# Mass effect of a tracer in a model wiring metal: response to changed conditions

## Question

An impurity diffuses by vacancies in a model cubic wiring metal. Two isotopes of the impurity serve as tracers: a, with mass $m_a$ = 60 amu, and b, with mass $m_b$ = 64 amu. At $T$ = 700 K they have diffusivities $D_a$ and $D_b$. The mass effect is defined as

$$E=\frac{D_a/D_b-1}{\sqrt{m_b/m_a}-1}.$$

A tracer exchanges places with a neighbouring vacancy at the rate $w$, which depends on its mass. The escape of the vacancy is described by a rate $u$, which does not. The model has an assumed ratio $r=u/w_a$ = 2.0 at 700 K and an assumed kinetic factor $\Delta K$ = 0.85, defined by

$$\frac{w_a}{w_b}-1=\Delta K\left(\sqrt{\frac{m_b}{m_a}}-1\right).$$

**(a)** Show that $E=f_a\,\Delta K$, where $f_a$ is the correlation factor of tracer a, and that $E\le f_a$.

**(b)** Predict the sign of the response of $E$, first by reasoning and then by calculation, when one condition is changed and the others are kept:

1. Tracer b is replaced by an isotope of mass 68 amu, with the same $\Delta K$ for the new pair.
2. The saddle point is altered so that $\Delta K$ falls to an assumed 0.60.
3. The escape rate $u$ is doubled.
4. The temperature is raised to 800 K. The activation energy of $u$ exceeds that of $w$ by an assumed $Q$ = 0.10 eV.
5. The saddle energy for the exchange of either tracer is lowered by an assumed $\delta$ = 0.03 eV, with unchanged force constants.

**(c)** State what a known value of $E$ says about $u/w_a$.

## Solution to (a) (10 marks)

**Correlation factor.** Let $\ell$ be the jump length, $z$ the number of neighbouring sites and $p$ the equilibrium probability that a given one of them is vacant. The tracer jumps at the mean rate $zpw$, and in a cubic crystal

$$D=\tfrac16\,zp\,\ell^2\,w f,\qquad f=1+2\sum_{n=1}^{\infty}\langle\cos\theta_n\rangle .$$

Here $\theta_n$ is the angle between a jump and the $n$th jump after it. For classical nuclei $p$ does not depend on the tracer mass.

Directly after a jump the vacancy lies behind the tracer. In the model it either reverses the jump, at the rate $w$, or escapes, at the rate $2u$. After an escape the next tracer jump has zero mean projection on the last one. The mean cosine between successive jumps is therefore

$$C=-\frac{w}{w+2u}.$$

The expected next jump vector is $C$ times the present one, so $\langle\cos\theta_n\rangle=C^n$. The geometric series gives

$$f=\frac{1+C}{1-C}=\frac{u}{w+u}.$$

**Sensitivity to the jump rate.** Since $D\propto wu/(w+u)$ at fixed $p$,

$$\frac{\partial\ln D}{\partial\ln w}=1-\frac{w}{w+u}=\frac{u}{w+u}=f .$$

A faster exchange raises $D$ by a smaller fraction than $w$, because it also makes reversals more frequent.

**Finite mass difference.** For two tracers with the same $u$,

$$\frac{D_a}{D_b}-1=\frac{w_a(w_b+u)}{w_b(w_a+u)}-1=\frac{u\,(w_a-w_b)}{w_b(w_a+u)}=f_a\left(\frac{w_a}{w_b}-1\right).$$

Inserting the definition of $\Delta K$ and dividing by $\sqrt{m_b/m_a}-1$ gives

$$\boxed{E=f_a\,\Delta K,\qquad f_a=\frac{u}{w_a+u}=\frac{r}{1+r}}$$

The factor $f$ in this result belongs to tracer a, whose diffusivity stands in the numerator.

**Bound.** Take $w$ from classical harmonic transition-state theory, with the same potential energy for both isotopes. Then $w$ is proportional to the product of the normal frequencies in the well divided by the product of the stable frequencies at the saddle. The squared frequencies in the well multiply to $\det K_0/\det M$. At the saddle, the stable squared frequencies and the squared magnitude $\omega_*^2$ of the unstable one multiply to $|\det K_s|/\det M$. Here $K_0$ and $K_s$ are the force-constant matrices and $M$ is the diagonal mass matrix. In the quotient $\det M$ cancels, which leaves

$$\frac{w_a}{w_b}=\frac{\omega_{*a}}{\omega_{*b}} .$$

The unstable mode obeys the Rayleigh principle

$$\omega_*^2=\max_x\frac{-x^{\mathsf T}K_s x}{x^{\mathsf T}Mx}.$$

For $m_b>m_a$, the denominator for b is at least that for a and at most $m_b/m_a$ times that for a. Hence

$$1\le\frac{\omega_{*a}}{\omega_{*b}}\le\sqrt{\frac{m_b}{m_a}},\qquad\text{so}\qquad 0\le\Delta K\le1\quad\text{and}\quad E\le f_a .$$

For a small mass difference, first-order perturbation theory gives $\partial\ln\omega_*/\partial\ln m=-\tfrac12 S$, where $S$ is the tracer's share of the kinetic energy in the unstable mode. In this limit $\Delta K=S$.

**Reference values.** The assumed $r$ gives $f_a$ = 0.667, and

$$E=f_a\,\Delta K .$$

The result is $E$ = 0.567. The square-root factor $\sqrt{m_b/m_a}-1$ is 3.28 %, so $D_a$ exceeds $D_b$ by 1.86 %.

## Solution to (b) (20 marks)

### 1. Heavier tracer b

*Reasoning.* The result contains $f_a$, which depends on $w_a$ and $u$. Neither changes when b is replaced. With the same $\Delta K$, $E$ stays the same. The difference between the diffusivities grows, because $\sqrt{m_b/m_a}-1$ grows. The mass gap doubles, but the square root is concave, so the difference less than doubles.

*Calculation.* The new square-root factor is 6.46 %. Then

$$\frac{D_a}{D_b}-1=f_a\,\Delta K\left(\sqrt{\frac{m_b}{m_a}}-1\right)$$

is 3.66 %, which is 1.97 times the reference value. $E$ remains 0.567.

### 2. Smaller kinetic factor

*Reasoning.* A smaller $\Delta K$ brings $w_a/w_b$ closer to 1. The rates $w_a$ and $u$ are kept, so $f_a$ is unchanged and $E$ falls in proportion to $\Delta K$.

*Calculation.* $E$ falls from 0.567 to 0.400, a change by the factor 0.706. The correlation factor is still 0.667. The inequality $E\le f_a$ still holds, but the gap between its two sides has widened.

### 3. Doubled escape rate

*Reasoning.* Faster escape makes reversals rarer, so $f_a$ and $E$ rise. They less than double, because $u$ also stands in the denominator of $f_a$.

*Calculation.* With $r$ replaced by $2r$,

$$\frac{E'}{E}=\frac{2(1+r)}{1+2r},$$

which lies between 1 and 2 for every positive $r$. Here it is 1.20, so $f_a$ rises to 0.800 and $E$ to 0.680. In the limit $u\to\infty$, $f_a\to1$ and $E\to\Delta K$.

### 4. Higher temperature

*Reasoning.* In the harmonic theory used in (a), $w_a/w_b$ does not depend on temperature, and neither does $\Delta K$. The response comes from $f_a$. Escape has the higher activation energy, so heating raises $u$ by a larger factor than $w_a$. Reversals become rarer and $E$ rises. For $Q<0$ the sign would be reversed, and for $Q=0$ there would be no response.

*Calculation.* Let both rates follow Arrhenius laws with temperature-independent prefactors. Then

$$r(T)=r(T_0)\exp\!\left[\frac{Q}{k_B}\left(\frac1{T_0}-\frac1T\right)\right],\qquad
\frac{dE}{dT}=\Delta K\,f_a(1-f_a)\frac{Q}{k_BT^2}.$$

Here $T_0$ is the reference temperature. At 800 K the ratio $r$ is 2.46, which gives $f_a$ = 0.711 and $E$ = 0.604. The rise in $E$ is 0.0377.

### 5. Lower saddle energy for the exchange

*Reasoning.* Both $w_a$ and $w_b$ rise by the same factor, so their ratio and $\Delta K$ are kept. The escape rate is also kept. Reversal now competes better with escape, so $f_a$ and $E$ fall. The diffusivity nevertheless rises, since $\partial\ln D/\partial\ln w=f$ is positive. Because $f<1$, it rises by a smaller factor than $w$.

*Calculation.* The rates $w$ grow by

$$s=\exp\!\left(\frac{\delta}{k_BT_0}\right),$$

which is 1.64. The ratio $r$ becomes $r/s$, and

$$f_a'=\frac{r}{s+r},\qquad \frac{D_a'}{D_a}=\frac{s(1+r)}{s+r}.$$

Thus $f_a$ falls to 0.549 and $E$ to 0.466, while $D_a$ grows by the factor 1.35.

*Check.* Integrating the sensitivity gives $\ln(D_a'/D_a)=\int f\,d\ln w$. Since $f$ decreases along the path, the growth factor must lie between $s^{f_a'}$ and $s^{f_a}$, which are 1.31 and 1.39. It does.

### Summary of the responses

| Condition | $f_a$ | $\Delta K$ | $E$ | $D_a/D_b-1$ in % | Response of $E$ |
|---|---:|---:|---:|---:|---|
| Reference | 0.667 | 0.85 | 0.567 | 1.86 | – |
| 1. Heavier b | 0.667 | 0.85 | 0.567 | 3.66 | none |
| 2. Smaller $\Delta K$ | 0.667 | 0.60 | 0.400 | 1.31 | falls |
| 3. Doubled $u$ | 0.800 | 0.85 | 0.680 | 2.23 | rises |
| 4. Higher $T$ | 0.711 | 0.85 | 0.604 | 1.98 | rises |
| 5. Lower saddle energy | 0.549 | 0.85 | 0.466 | 1.53 | falls |

Among these changes, doubling $u$ gives the largest $E$ and lowering $\Delta K$ gives the smallest.

## Solution to (c) (5 marks)

Since $\Delta K\le1$, a known $E$ sets a lower bound on the correlation factor, $f_a\ge E$. With $f_a=r/(1+r)$, which increases with $r$, this becomes for $E<1$

$$\frac{u}{w_a}\ge\frac{E}{1-E}.$$

The reference value of $E$ requires $u/w_a$ to be at least 1.31. The model's ratio, 2.0, satisfies this. After change 2 the same inequality requires at least 0.667, although $u/w_a$ has not changed. A low $E$ can thus come from a small $f_a$ or from a small $\Delta K$, and $E$ alone does not separate the two.

$E$ is plotted against $u/w_a$ for three fixed kinetic factors: the upper limit $\Delta K=1$, where $E=f_a$, and the assumed values 0.85 and 0.60. The horizontal line at $E$ = 0.400, the value after change 2, meets each curve at a different ratio, from the lower bound 0.667 on the curve for $\Delta K=1$ to the model's 2.0 on the curve for $\Delta K$ = 0.60.

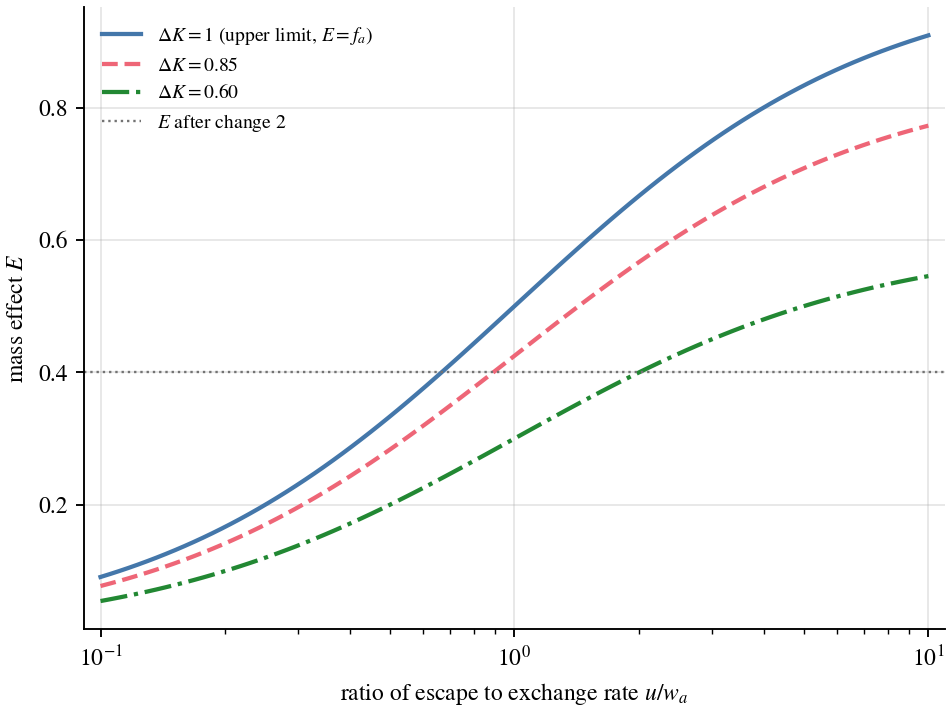

The heavier tracer has $w_b\le w_a$ and hence $f_b\ge f_a$. The value of $E$ is therefore a lower bound on both correlation factors.